# Choosing doping and permittivity from a slowdown chart

Suppose a p-doped organic film may lose at most a factor of 1000 in hole-transfer rate to the Coulomb barrier $B$ between a dopant ion and an empty neighbouring ion. The chart gives this factor, $e^{B/kT}$, at 300 K from a two-ion continuum model. Acceptable designs lie on or below the dotted line.

## Fix the host, choose the density

Start at the black marker and follow the dark blue curve down to the dotted line. The density at that crossing is the minimum for relative permittivity $\varepsilon_r=3.5$.

If the permittivity is known only to lie between 3 and 4, let the yellow curve decide, since it crosses last. Rounding its crossing up gives $N=4\times10^{19}\ \text{cm}^{-3}$. The horizontal gap between the dark blue and yellow crossings shows what the uncertainty costs: on this logarithmic axis it is a ratio, about 1.3 times the doping.

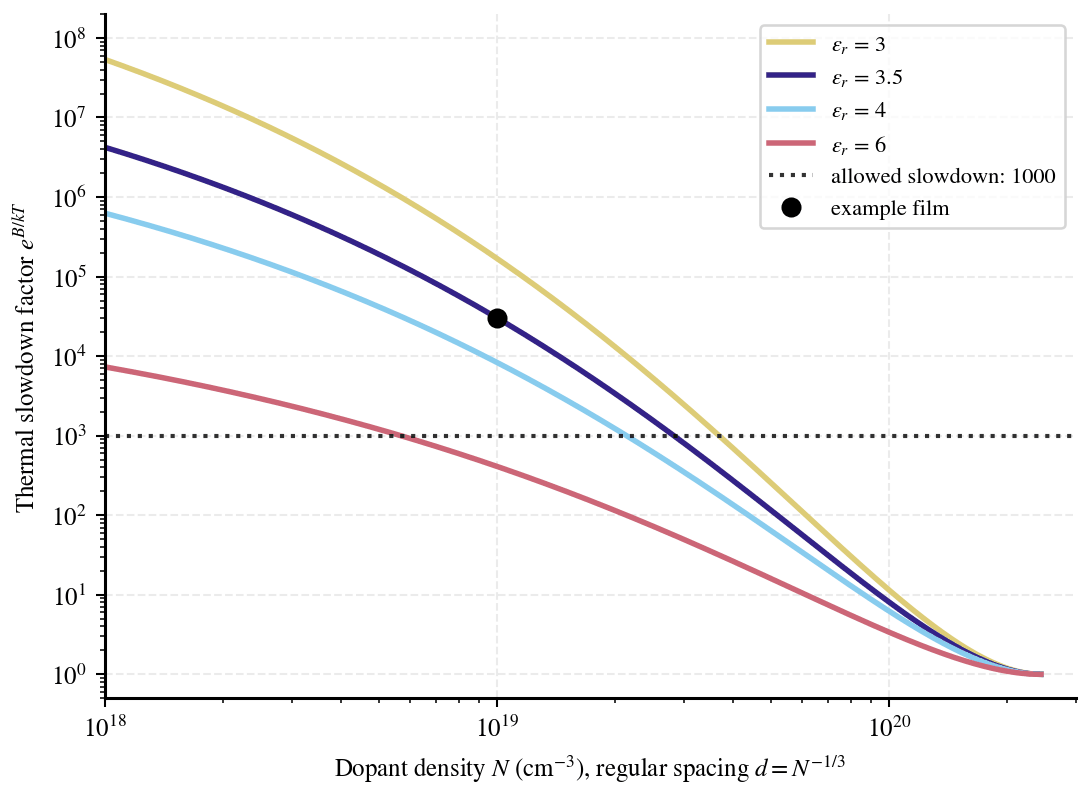

## Fix the density, choose the host

At fixed $N$, $B\propto1/\varepsilon_r$, so a curve's height in decades above $10^0$ is also proportional to $1/\varepsilon_r$. Check this at any density: yellow stands twice as many decades high as salmon.

One point therefore replaces a whole family of curves. The marker reads about $3\times10^4$, or 4.48 decades, and the limit allows 3:

$$\varepsilon_r\ge3.5\times\frac{4.48}{3}\approx5.23.$$

Rounded up, a host with $\varepsilon_r=5.3$ meets the limit without added dopant. Of the hosts drawn, only salmon qualifies at this density; light blue is still above the line.

## Before using the value

The chart assumes regular spacing and a closest hole–ion distance of 0.8 nm, a rough input that strongly affects $B$. It also assumes that the neighbour is empty, whereas in this model most neighbours keep their holes. Use the result as a target for this transfer step, not for the film's conductivity.